## Parametric threshold of an in-plane film under anisotropy modulation

A voltage across a tunnel barrier changes the perpendicular anisotropy of the adjacent magnetic film. If the magnetization lies exactly in the plane, this change exerts no torque on it, but it modulates the stiffness against small out-of-plane deviations. Modulation at twice the resonance frequency makes small deviations grow once its amplitude exceeds

$$
\delta H_k^{c}=4\alpha\left(H+\frac{M_{\rm eff}}{2}\right)\sqrt{\frac{H+M_{\rm eff}}{H}} .
\tag{1}
$$

Here $H>0$ is the in-plane field, $M_{\rm eff}>0$ the effective easy-plane field and $\alpha$ the Gilbert damping constant. The result holds to first order in $\alpha$ and $\delta H_k$.

### Conventions and linear equations

The film is a single uniform moment with direction $\mathbf m$, $|\mathbf m|=1$. The axis $x$ lies along $H$, and $z$ is the film normal. The perpendicular anisotropy energy density is $-Km_z^2$, with the anisotropy field $H_k$ defined by $K=\mu_0M_sH_k/2$. With the unit demagnetizing factor of a thin film along $z$, the static easy-plane field is $M_{\rm eff}=M_s-H_k$. The voltage adds $\delta H_k\cos\Omega t$ to $H_k$, so $\delta H_k$ is the peak amplitude, half of the peak-to-peak swing. The effective field is

$$
\mathbf H_{\rm eff}=\bigl(H,\;0,\;-(M_{\rm eff}-\delta H_k\cos\Omega t)\,m_z\bigr).
$$

The equation of motion, with $\gamma_0=\mu_0\gamma>0$, is

$$
\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}.
$$

Write $\mathbf m\simeq(1,y,z)$ with small $y$ and $z$, and define

$$
a=\gamma_0H,\qquad b_0=\gamma_0(H+M_{\rm eff}),\qquad \eta=\gamma_0\,\delta H_k,\qquad b(t)=b_0-\eta\cos\Omega t .
$$

To first order in $y$ and $z$ the transverse components give

$$
\dot y+b(t)\,z+\alpha\dot z=0,\qquad
\dot z-a\,y-\alpha\dot y=0 .
\tag{2}
$$

Without damping and modulation, $\ddot z=-ab_0z$, so the resonance frequency is

$$
\omega_0=\sqrt{ab_0}=\gamma_0\sqrt{H(H+M_{\rm eff})}.
$$

The modulation frequency is set to $\Omega=2\omega_0$, with period $T=\pi/\omega_0$. Both $\alpha$ and $\eta/b_0$ count as first-order small quantities at fixed $H$ and $M_{\rm eff}$.

### First derivation: the map over one modulation period

Solving (2) for the time derivatives gives

$$
(1+\alpha^2)\,\dot y=-b\,z-\alpha a\,y,\qquad
(1+\alpha^2)\,\dot z=a\,y-\alpha b\,z .
$$

To first order, the vector $v=(y,z)^{\mathsf T}$ therefore obeys $\dot v=(A_0+A_1(t))v$ with

$$
A_0=\begin{pmatrix}0&-b_0\\ a&0\end{pmatrix},\qquad
A_1=\begin{pmatrix}-\alpha a&\eta\cos2\omega_0t\\ 0&-\alpha b_0\end{pmatrix}.
$$

Since $A_0^2=-\omega_0^2\,\mathbb 1$, the unperturbed propagator is

$$
U(t)=e^{A_0t}=\cos\omega_0t\;\mathbb 1+\frac{\sin\omega_0t}{\omega_0}A_0,
\qquad U(T)=-\mathbb 1 .
$$

One modulation period is half a natural period, which explains the minus sign. First-order time-dependent perturbation theory gives the full propagator over one period:

$$
\Phi(T)=-\bigl(\mathbb 1+\mathcal K\bigr)+\text{second order},\qquad
\mathcal K=\int_0^T U(-t)\,A_1(t)\,U(t)\,dt .
\tag{3}
$$

**Damping part.** With $\sigma=\mathrm{diag}(1,-1)$, the damping matrix splits as

$$
\begin{pmatrix}-\alpha a&0\\0&-\alpha b_0\end{pmatrix}
=-\frac{\alpha(a+b_0)}{2}\mathbb 1+\frac{\alpha(b_0-a)}{2}\sigma .
$$

The matrices $\sigma$ and $A_0$ anticommute, so $U(-t)\sigma U(t)=\sigma U(2t)$. Its integral over $T$ vanishes, because $\cos2\omega_0t$ and $\sin2\omega_0t$ complete a full cycle. The damping contributes $-\tfrac12\alpha(a+b_0)T\,\mathbb 1$ to $\mathcal K$.

**Modulation part.** Let $N$ be the matrix whose single nonzero entry is $N_{12}=1$. With $c=\cos\omega_0t$ and $s=\sin\omega_0t$, multiplication gives

$$
U(-t)NU(t)=\begin{pmatrix}
a\,cs/\omega_0 & c^2\\
-(as/\omega_0)^2 & -a\,cs/\omega_0
\end{pmatrix}.
$$

The required integrals are

$$
\int_0^Tc^2\cos2\omega_0t\,dt=\frac T4,\qquad
\int_0^Ts^2\cos2\omega_0t\,dt=-\frac T4,\qquad
\int_0^Tcs\cos2\omega_0t\,dt=0 .
$$

Using $a^2/\omega_0^2=a/b_0$, the sum of both parts is

$$
\mathcal K=T\left[-\frac{\alpha(a+b_0)}{2}\mathbb 1
+\frac\eta4\begin{pmatrix}0&1\\ a/b_0&0\end{pmatrix}\right].
$$

The last matrix has eigenvalues $\pm\sqrt{a/b_0}$. The eigenvalues of $\mathcal K$ are thus $\lambda_\pm T$, with

$$
\lambda_\pm=-\frac{\alpha(a+b_0)}2\pm\frac\eta4\sqrt{\frac a{b_0}} .
\tag{4}
$$

The eigenvalues of $\Phi(T)$ are $-(1+\lambda_\pm T)$ to first order. One of them leaves the unit circle when $\lambda_+$ becomes positive, so deviations grow from one period to the next for

$$
\eta>2\alpha(a+b_0)\sqrt{\frac{b_0}a}.
$$

Division by $\gamma_0$ gives (1), since $a+b_0=2\gamma_0(H+M_{\rm eff}/2)$.

### Second derivation: phase balance and power balance

This route averages two scalar identities over an oscillation. One fixes the phase of the oscillation relative to the voltage, and the other fixes its growth rate.

Seek a solution locked to half the modulation frequency,

$$
y=e^{\lambda t}p(t),\qquad z=e^{\lambda t}q(t),
$$

where $\lambda$ is real and of first order, and $p$ and $q$ change sign after each period $T$. Products of two such functions have period $T$, and angle brackets denote their average over it. After the second-order terms $\alpha\lambda$ are dropped, (2) becomes

$$
p'+\lambda p+bq+\alpha q'=0,\qquad
-q'-\lambda q+ap+\alpha p'=0 .
\tag{5}
$$

At leading order the orbit is an ellipse with amplitude $Z$ and phase $\varphi$:

$$
q_0=Z\cos(\omega_0t+\varphi),\qquad
p_0=\frac{q_0'}a=-\frac{\omega_0}aZ\sin(\omega_0t+\varphi),\qquad p_0'=-b_0q_0 .
$$

**Phase balance.** Multiply the first equation of (5) by $q$ and the second by $p$, then add and average. The terms in $\lambda$ cancel. The damping terms form the derivative of $\alpha(p^2+q^2)/2$ and average to zero. What remains is

$$
\mathcal A[p,q]-\eta\langle q^2\cos2\omega_0t\rangle=0,\qquad
\mathcal A=\langle qp'-pq'+ap^2+b_0q^2\rangle .
$$

The functional $\mathcal A$ vanishes on the leading orbit. Its variation, after integration by parts, is

$$
\delta\mathcal A=2\langle\delta q\,(p'+b_0q)+\delta p\,(-q'+ap)\rangle ,
$$

which also vanishes there. A first-order correction to the orbit therefore changes $\mathcal A$ only at second order. The first-order condition is

$$
\langle q_0^2\cos2\omega_0t\rangle=\frac{Z^2}4\cos2\varphi=0,
\qquad\text{so}\qquad \sin2\varphi=\pm1 .
$$

**Power balance.** Now multiply the first equation of (5) by $q'$ and the second by $p'$, then add. The products $p'q'$ cancel:

$$
\lambda(pq'-qp')+(app'+b_0qq')-\eta\cos2\omega_0t\;qq'+\alpha(p'^2+q'^2)=0 .
$$

The second bracket is a total derivative and averages to zero. Every remaining term has a first-order coefficient, so the leading orbit suffices for its average:

$$
\langle p_0q_0'-q_0p_0'\rangle=\langle ap_0^2+b_0q_0^2\rangle=b_0Z^2,
$$

$$
\langle\cos2\omega_0t\;q_0q_0'\rangle=\omega_0\langle\sin2\omega_0t\;q_0^2\rangle=-\frac{\omega_0Z^2}4\sin2\varphi,
$$

$$
\langle p_0'^2+q_0'^2\rangle=\frac{(b_0^2+\omega_0^2)Z^2}2=\frac{b_0(a+b_0)Z^2}2 .
$$

Inserting these averages yields

$$
\lambda=-\frac{\eta\,\omega_0}{4b_0}\sin2\varphi-\frac{\alpha(a+b_0)}2 .
\tag{6}
$$

Multiplied by $\mu_0M_s/\gamma_0$, the averaged identity is an energy balance per unit volume: the rate of energy growth equals the work done by the modulation minus the Gilbert dissipation.

The two balances also ensure that the locked solution exists at this order. The leading operator in (5) is symmetric under the average, and its null space is spanned by $(p_0,q_0)$ and $(p_0',q_0')$. The phase and power balances are the projections of the first-order equations on these two functions. Once both are satisfied, a first-order correction to the orbit can be found.

The phase with $\sin2\varphi=-1$ receives energy from the modulation. Its growth rate vanishes at

$$
\eta=\frac{2\alpha b_0(a+b_0)}{\omega_0}=2\alpha(a+b_0)\sqrt{\frac{b_0}a},
$$

which is again (1). The phase with $\sin2\varphi=+1$ returns energy to the modulation and decays.

### What each route assumes

Both routes assume a uniform moment, small deviations from the in-plane direction, a sinusoidal anisotropy change at $2\omega_0$, and first-order smallness of $\alpha$ and $\eta/b_0$.

- **The period map** assumes that the propagator can be expanded to first order over one period. It needs no assumption about the phase or shape of the solution, and it yields both growth rates together.
- **The two balances** assume a phase-locked solution with a real growth rate and a leading orbit equal to the free ellipse. They need no propagator, and they identify the phase at which the voltage does positive work.

### A CoFeB model film

Take a model CoFeB film with $\mu_0M_{\rm eff}=$ 200 mT at a bias $\mu_0H=$ 50 mT. Assume a damping constant $\alpha=$ 0.01 and a $g$-factor of 2, with $\gamma=g\mu_B/\hbar$. The resonance frequency is 3.13 GHz, so the voltage must oscillate at 6.26 GHz. Equation (1) gives

$\mu_0\delta H_k^c=$ 13.4 mT.

**Check with higher harmonics.** Expand $z$ at the threshold in $e^{in\omega_0t}$ with odd $n$, and keep $n=\pm1,\pm3$. Elimination of $y$ from (2), without expanding in $\alpha$, leaves the coefficients

$$
D_n=b_0+i\alpha n\omega_0-\frac{(n\omega_0)^2}{a+i\alpha n\omega_0},
$$

and the coupling of neighbouring harmonics is $-\eta/2$. Eliminating $n=\pm3$ gives the threshold condition

$$
\left|D_1-\frac{\eta^2}{4D_3}\right|=\frac\eta2 .
$$

Its root corresponds to 13.418 mT, against 13.416 mT from (1).

**Voltage amplitude.** Let the anisotropy respond linearly and without delay, $\delta K=\xi V/(t_Fd)$, where $V$ is the peak voltage, $t_F$ the film thickness and $d$ the barrier thickness. From $\mu_0\delta H_k=2\delta K/M_s$ the threshold voltage is

$$
V_c=\frac{\mu_0\delta H_k^c\,M_s\,t_F\,d}{2\xi}.
$$

With the assumed values $\xi=$ 5 × 10⁻¹⁴ J/(V m), $M_s=$ 10⁶ A/m, $t_F=$ 1.5 nm and $d=$ 1.5 nm, the model gives $V_c=$ 0.302 V.

**Growth above threshold.** Equation (4) can be written as

$$
\lambda_+=\Gamma\left(\frac{\delta H_k}{\delta H_k^c}-1\right),\qquad
\Gamma=\alpha\gamma_0\left(H+\frac{M_{\rm eff}}{2}\right).
$$

At twice the threshold amplitude, a small deviation grows by a factor $e$ in $1/\Gamma=$ 3.79 ns.

**Best bias field.** Let the modulation frequency follow $2\omega_0$ as $H$ varies at fixed $M_{\rm eff}$ and $\alpha$. With $x=H/M_{\rm eff}$, the threshold is proportional to $(2x+1)\sqrt{(x+1)/x}$, which diverges for $x\to0$ and $x\to\infty$. Setting its logarithmic derivative to zero gives

$$
4x^2+2x-1=0,\qquad x=\frac{\sqrt5-1}4 .
$$

This is the single positive stationary point and hence the minimum. For the model film it lies at $\mu_0H=$ 61.8 mT, where the threshold is 13.32 mT. The bias of 50 mT lies below this optimum, with a threshold of 13.42 mT.

How closely must the bias field match the optimum to keep the threshold low? The plot shows the threshold (1) against $\mu_0H$ at fixed $\mu_0M_{\rm eff}=$ 200 mT and $\alpha=$ 0.01, with the modulation frequency following $2\omega_0$. The minimum is shallow, so the model film's bias costs almost nothing, whereas the threshold climbs steeply towards small fields and more gradually towards large ones.

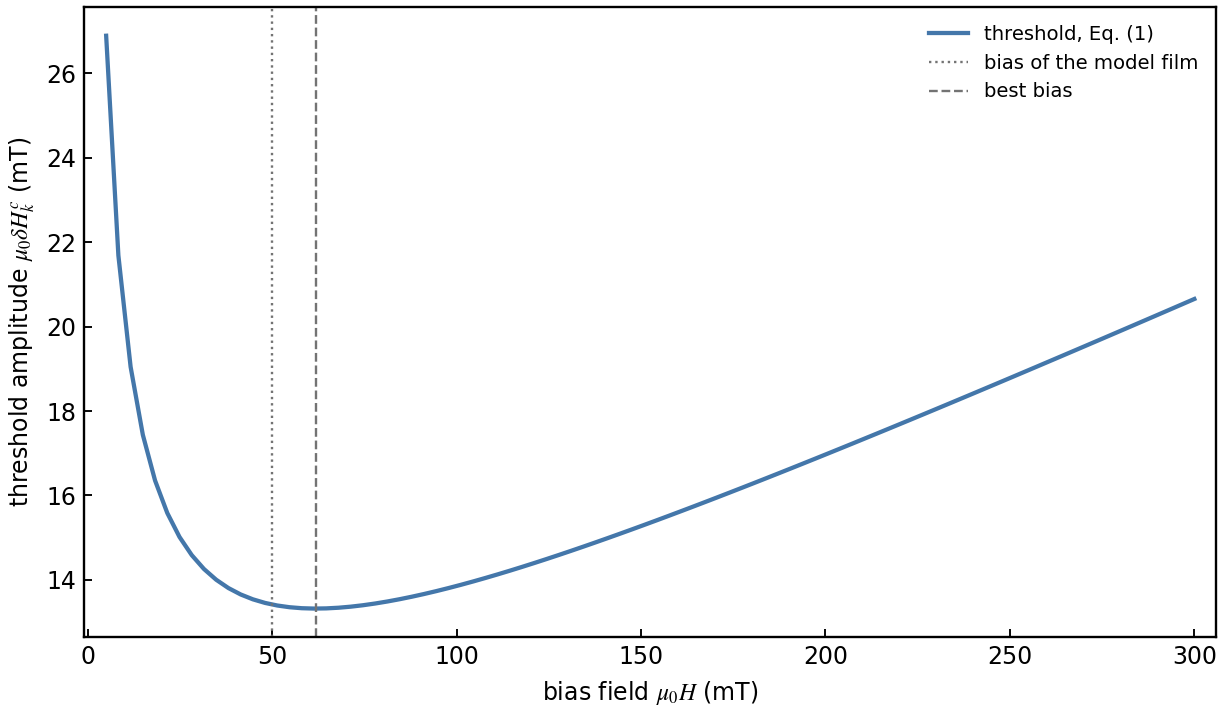

